# Multipolar Hamiltonian of a two-body atom and the response of positronium

## Statement

SI units are used, with $e>0$. An electron ($q_1=-e$, $m_1=m$) is bound to a point partner ($q_2=Ze$, $m_2=M$). Both are nonrelativistic and move in a prescribed classical field $\mathbf E=-\nabla A_0-\partial_t\mathbf A$, $\mathbf B=\nabla\times\mathbf A$. Their spins enter through magnetic moments $\boldsymbol\mu_a$. The model omits fine structure, annihilation and radiative corrections:

$$H_0=\sum_{a=1,2}\left[\frac{(\mathbf p_a-q_a\mathbf A(\mathbf r_a))^2}{2m_a}+q_aA_0(\mathbf r_a)-\boldsymbol\mu_a\cdot\mathbf B(\mathbf r_a)\right]-\frac{\kappa}{r},\qquad \kappa=\frac{Ze^2}{4\pi\varepsilon_0}.$$

Let $M_t=M+m$ and $m_r=mM/M_t$. The mass centre $\mathbf R$ and the separation $\mathbf r=\mathbf r_1-\mathbf r_2$ have conjugate momenta $\mathbf P$ and $\mathbf p$, and $\mathbf L=\mathbf r\times\mathbf p$. Then $\mathbf r_a=\mathbf R+s_a\mathbf r$, with $s_1=M/M_t$ and $s_2=-m/M_t$. The charges $Q_n=\sum_a q_as_a^n$ are

$$Q\equiv Q_0=(Z-1)e,\qquad Q_1=-e\left[1+\frac{(Z-1)m}{M_t}\right],\qquad Q_2=-e\,\frac{M^2-Zm^2}{M_t^2}.$$

The long-wavelength premise is that gradients of $\mathbf B$ and second gradients of $\mathbf E$ are dropped in expansions about $\mathbf R$. The Power–Zienau–Woolley transformation then gives

$$H=H_{\rm int}+QA_0+\frac{(\mathbf P-Q\mathbf A+\mathbf d\times\mathbf B)^2}{2M_t}-\mathbf d\cdot\mathbf E-\boldsymbol\mu\cdot\mathbf B-\frac{Q_2}{2}r_ir_j\partial_iE_j+\frac{Q_2^2(\mathbf r\times\mathbf B)^2}{8m_r}.\tag{1}$$

Fields and potentials are taken at $\mathbf R$, and repeated Cartesian indices are summed. Here $H_{\rm int}=p^2/2m_r-\kappa/r$, the dipole is $\mathbf d=Q_1\mathbf r$, and

$$\boldsymbol\mu=-g_L\mu_B\frac{\mathbf L}{\hbar}+\boldsymbol\mu_1+\boldsymbol\mu_2,\qquad g_L=\frac{m}{m_r}(s_1^2-Zs_2^2)=\frac{M^2-Zm^2}{MM_t},\qquad \mu_B=\frac{e\hbar}{2m}.$$

In a uniform $\mathbf B$ the third term of (1) contains the Röntgen coupling $-\mathbf d\cdot(\mathbf V\times\mathbf B)$, where $\mathbf V=(\mathbf P-Q\mathbf A)/M_t$.

A neutral atom has $\mathbf d=-e\mathbf r$ and $g_L=1-m/M$. Positronium ($Z=1$, $M=m$) has $Q_2=0$: its orbital moment and quadrupole coupling vanish, while its dipole and Röntgen couplings remain.

## Question

Positronium with $\mathbf P=0$ is in a uniform static field of 1 T along $z$. How does it respond if (a) the partner's mass is changed, (b) the partner's charge is doubled, (c) the atom moves across $\mathbf B$ at speed $V$, (d) an electric field of strength $VB$ is applied to the moving atom?

**Answer.** (a) An orbital Zeeman splitting appears, with the sign of $M-m$. (b) The factor $g_L$ becomes negative and the polarisability falls. (c) The ground level drops. (d) Depending on its direction, an electric field of strength $VB$ can deepen or cancel that drop.

## Proof of the Hamiltonian

With $\boldsymbol\pi_a=\mathbf p_a-q_a\mathbf A(\mathbf r_a)$, define $\boldsymbol\Pi=\boldsymbol\pi_1+\boldsymbol\pi_2$ and $\boldsymbol\pi=s_1\boldsymbol\pi_1+s_2\boldsymbol\pi_2$. The kinetic energy equals $\Pi^2/2M_t+\pi^2/2m_r$; the cross terms cancel because $s_1s_2=-m_r/M_t$.

Write the wave function as $\psi=e^{i\chi/\hbar}\psi'$, with

$$\chi=\sum_aq_as_a\int_0^1\mathbf r\cdot\mathbf A(\mathbf x_a)\,d\lambda,\qquad \mathbf x_a=\mathbf R+\lambda s_a\mathbf r.$$

This adds $\nabla_R\chi$ to $\mathbf P$, $\nabla_r\chi$ to $\mathbf p$ and $\partial_t\chi$ to the Hamiltonian. Along each line $\mathbf x_a(\lambda)$,

$$\mathbf A(\mathbf r_a)=\mathbf A(\mathbf R)+s_a\int_0^1(\mathbf r\cdot\nabla)\mathbf A\,d\lambda=\int_0^1\left[\mathbf A+\lambda s_a(\mathbf r\cdot\nabla)\mathbf A\right]d\lambda.$$

Use the first form in $\boldsymbol\Pi$, the second in $\boldsymbol\pi$, and the counterpart of the first for $A_0$. With $r_j(\partial_iA_j-\partial_jA_i)=(\mathbf r\times\mathbf B)_i$ this gives

$$\boldsymbol\Pi'=\mathbf P-Q\mathbf A(\mathbf R)+\sum_aq_as_a\int_0^1\mathbf r\times\mathbf B(\mathbf x_a)\,d\lambda,$$

$$\boldsymbol\pi'=\mathbf p+\sum_aq_as_a^2\int_0^1\lambda\,\mathbf r\times\mathbf B(\mathbf x_a)\,d\lambda,$$

$$\sum_aq_aA_0(\mathbf r_a)+\partial_t\chi=QA_0(\mathbf R)-\sum_aq_as_a\int_0^1\mathbf r\cdot\mathbf E(\mathbf x_a)\,d\lambda.$$

Under the long-wavelength premise the three sums on the right become $\mathbf d\times\mathbf B$, $\tfrac12Q_2\,\mathbf r\times\mathbf B$ and $\mathbf d\cdot\mathbf E+\tfrac12Q_2r_ir_j\partial_iE_j$. Since $\mathbf p\cdot(\mathbf r\times\mathbf B)=-\mathbf L\cdot\mathbf B$, squaring $\boldsymbol\pi'$ yields the orbital moment $Q_2\mathbf L/2m_r$ and the last term of (1). The Coulomb and spin terms commute with $\chi$, which completes (1). The cross term of $\Pi'^2/2M_t$ is $\mathbf V\cdot(\mathbf d\times\mathbf B)=-\mathbf d\cdot(\mathbf V\times\mathbf B)$.

## Response formulas

For a neutral atom in uniform static fields, (1) does not contain $\mathbf R$, so $\mathbf P=M_t\mathbf V$ is conserved. The spin term commutes with the rest and is dropped as a constant for a fixed spin state. The two terms quadratic in $B$ combine through $Q_1^2/2M_t+Q_2^2/8m_r=e^2/8m_r$:

$$H=\frac{P^2}{2M_t}+H_{\rm int}-\mathbf d\cdot\mathbf F+g_L\mu_BB\frac{L_z}{\hbar}+\frac{e^2B^2(x^2+y^2)}{8m_r},\qquad \mathbf F=\mathbf E+\mathbf V\times\mathbf B.\tag{2}$$

**Splitting.** For $\mathbf F=0$, $L_z$ is conserved. The reflection $y\to-y$ reverses $L_z$ and leaves the other terms unchanged. The $2p$ level with $L_z=+\hbar$ therefore lies above that with $L_z=-\hbar$ by

$$\Delta=2g_L\mu_BB.\tag{3}$$

**Ground level.** The ground state is $\psi_0\propto e^{-r/a}$, with $a=\hbar^2/m_r\kappa$ and energy $-\kappa/2a$. For any $Z$, substitution shows that $\psi_1=(Q_1/\kappa)(a+r/2)(\mathbf r\cdot\mathbf F)\psi_0$ solves $(H_{\rm int}+\kappa/2a)\psi_1=(\mathbf d\cdot\mathbf F)\psi_0$. With $\langle r^2\rangle=3a^2$ and $\langle r^3\rangle=15a^3/2$, the second-order Stark shift is $-\langle\psi_0|\mathbf d\cdot\mathbf F|\psi_1\rangle=-\alpha_pF^2/2$, where

$$\alpha_p=\frac{9Q_1^2a^3}{2\kappa}.\tag{4}$$

Since $L_z\psi_0=0$ and $\langle x^2+y^2\rangle=2a^2$, the neutral atom's ground level shifts, to second order in the fields, by

$$\delta E=D-\tfrac12\alpha_pF^2,\qquad D=\frac{e^2a^2B^2}{4m_r}.\tag{5}$$

In the reference situation $a$ is 0.106 nm, $\Delta=0$, and the diamagnetic shift $D/h$ is 238.2 kHz.

## The four changes

### (a) Partner mass $M=m(1+\epsilon)$

*Reasoning.* The opposite charges circle the mass centre in the same sense, and at equal masses they contribute $+\tfrac12$ and $-\tfrac12$ to $g_L$. At fixed separation, a heavier partner lies closer to the mass centre and the electron farther from it, so the electron's current loop prevails and $\Delta>0$. To first order the area factors $s_1^2$ and $s_2^2$ change by the fractions $+\epsilon$ and $-\epsilon$, giving $g_L\approx\epsilon$. The reduced mass grows by the fraction $\epsilon/2$, so $D\propto m_r^{-3}$ changes by the fraction $-3\epsilon/2$.

*Calculation.* Use $g_L=\epsilon/(1+\epsilon)$ and $m_r=m(1+\epsilon)/(2+\epsilon)$ in (3) and (5), for model atoms with an assumed $|\epsilon|$ of 0.01.

| Case | $g_L$ | $\Delta/h$ (MHz) | Change of $D$ (%) |
|---|---|---|---|
| Estimate, heavier partner | 0.01 | 280 | −1.50 |
| Heavier partner | 0.00990 | 277 | −1.48 |
| Lighter partner | −0.0101 | −283 | 1.52 |

### (b) Partner charge doubled at $M=m$

*Reasoning.* The two orbits stay equal in size, but the partner's loop carries twice the current, so $g_L=\tfrac12-1=-\tfrac12$. Each charge lies at $r/2$ from the mass centre, so the dipole charge grows by the factor $3/2$. The radius halves, and the dipole's size is multiplied by $3/4$. The polarisability scales as the squared dipole over the binding energy, which quadruples, so it should be multiplied by $(3/4)^2/4$.

*Calculation.* For a model ion with an assumed $Z$ of 2, the general formulas give $Q_1/e$ = −1.50 and $g_L$ = −0.500. At $B=0$ in a uniform electric field, (1) separates into an accelerated mass centre and the internal problem $H_{\rm int}-\mathbf d\cdot\mathbf E$, so (4) applies. The polarisability volume $\alpha_p/4\pi\varepsilon_0$ falls from 5.33 Å³ to 0.750 Å³. The ratio is 0.141, as predicted.

### (c) Motion across the magnetic field

*Reasoning.* The Röntgen term acts as an electric field of strength $VB$, and a second-order shift lowers a ground state. To estimate it, divide the mean square perturbation $e^2a^2V^2B^2$ by the binding energy $m_r\alpha^2c^2/2$, where $\alpha c=e^2/4\pi\varepsilon_0\hbar$. The drop is then $8(V/\alpha c)^2D$. For $V$ = 100 km/s this is 1.67 % of $D$.

*Calculation.* Equations (4) and (5) give

$$\delta E=D\left[1-9\left(\frac{V}{\alpha c}\right)^2\right].$$

Motion changes the level by −4.48 kHz in frequency units, a drop of 1.88 % of $D$. The net shift changes sign at $V=\alpha c/3$, or 729 km/s. At this order that speed is independent of $B$ and of both masses.

### (d) An electric field on the moving atom

*Reasoning.* The applied and motional fields add as vectors before being squared. A field of strength $E=VB$ should therefore quadruple the Stark shift when parallel to $\mathbf V\times\mathbf B$, double it when perpendicular, and remove it when antiparallel.

*Calculation.* At the speed used in (c), this strength is 1 kV/cm, and (5) gives:

| Applied field | Stark shift$/h$ (kHz) | $\delta E/h$ (kHz) |
|---|---|---|
| None | −4.48 | 233.7 |
| Along $\mathbf V\times\mathbf B$ | −17.9 | 220.3 |
| Along $\mathbf B$ | −8.96 | 229.2 |
| Against $\mathbf V\times\mathbf B$ | 0 | 238.2 |

In the last row $\mathbf F=0$, so the internal part of (2) is that of the atom with $\mathbf P=0$ and no electric field. The excited levels thus return to their reference values together with the ground level.

The plot below shows the shift (5) of positronium against its speed at $B$ = 1 T, without an applied electric field and with a fixed $E$ = 1 kV/cm along or against $\mathbf V\times\mathbf B$. Without that field the shift falls from $D$ as a parabola and changes sign at 729 km/s. The applied field displaces the parabola by $E/B$ = 100 km/s, to lower speeds when it points along $\mathbf V\times\mathbf B$ and to higher speeds when it points against it, in which case the full shift $D$ is recovered at $V=E/B$.

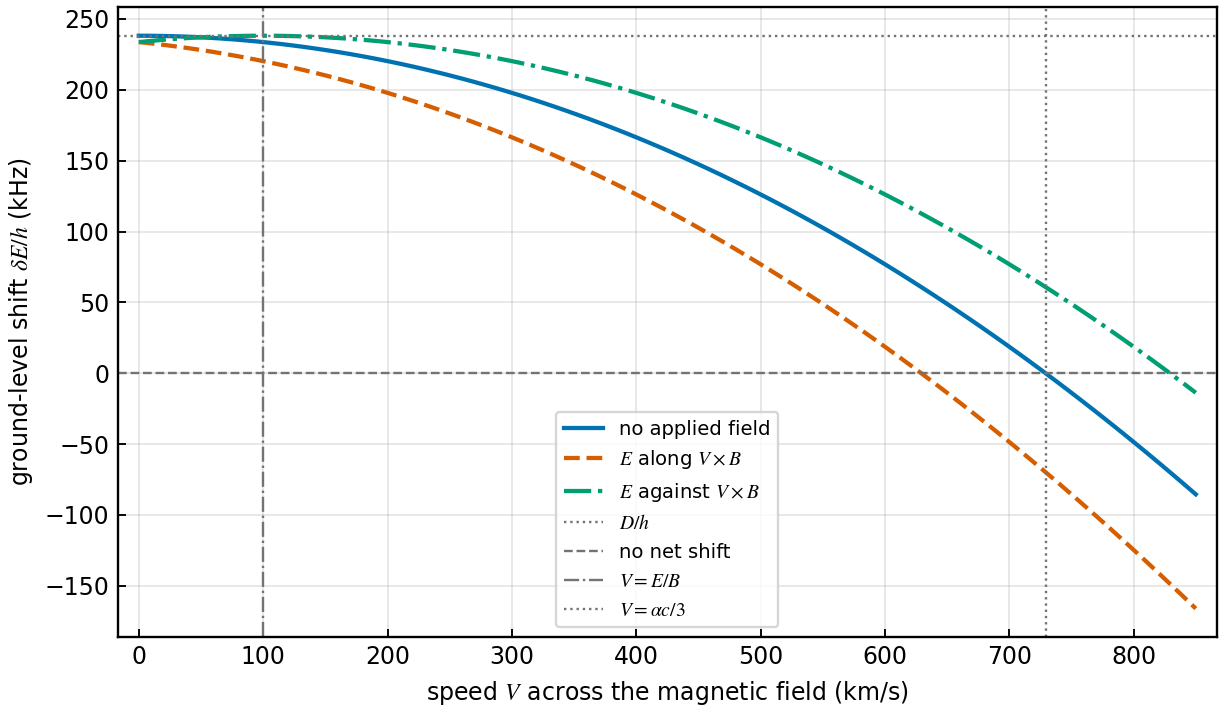

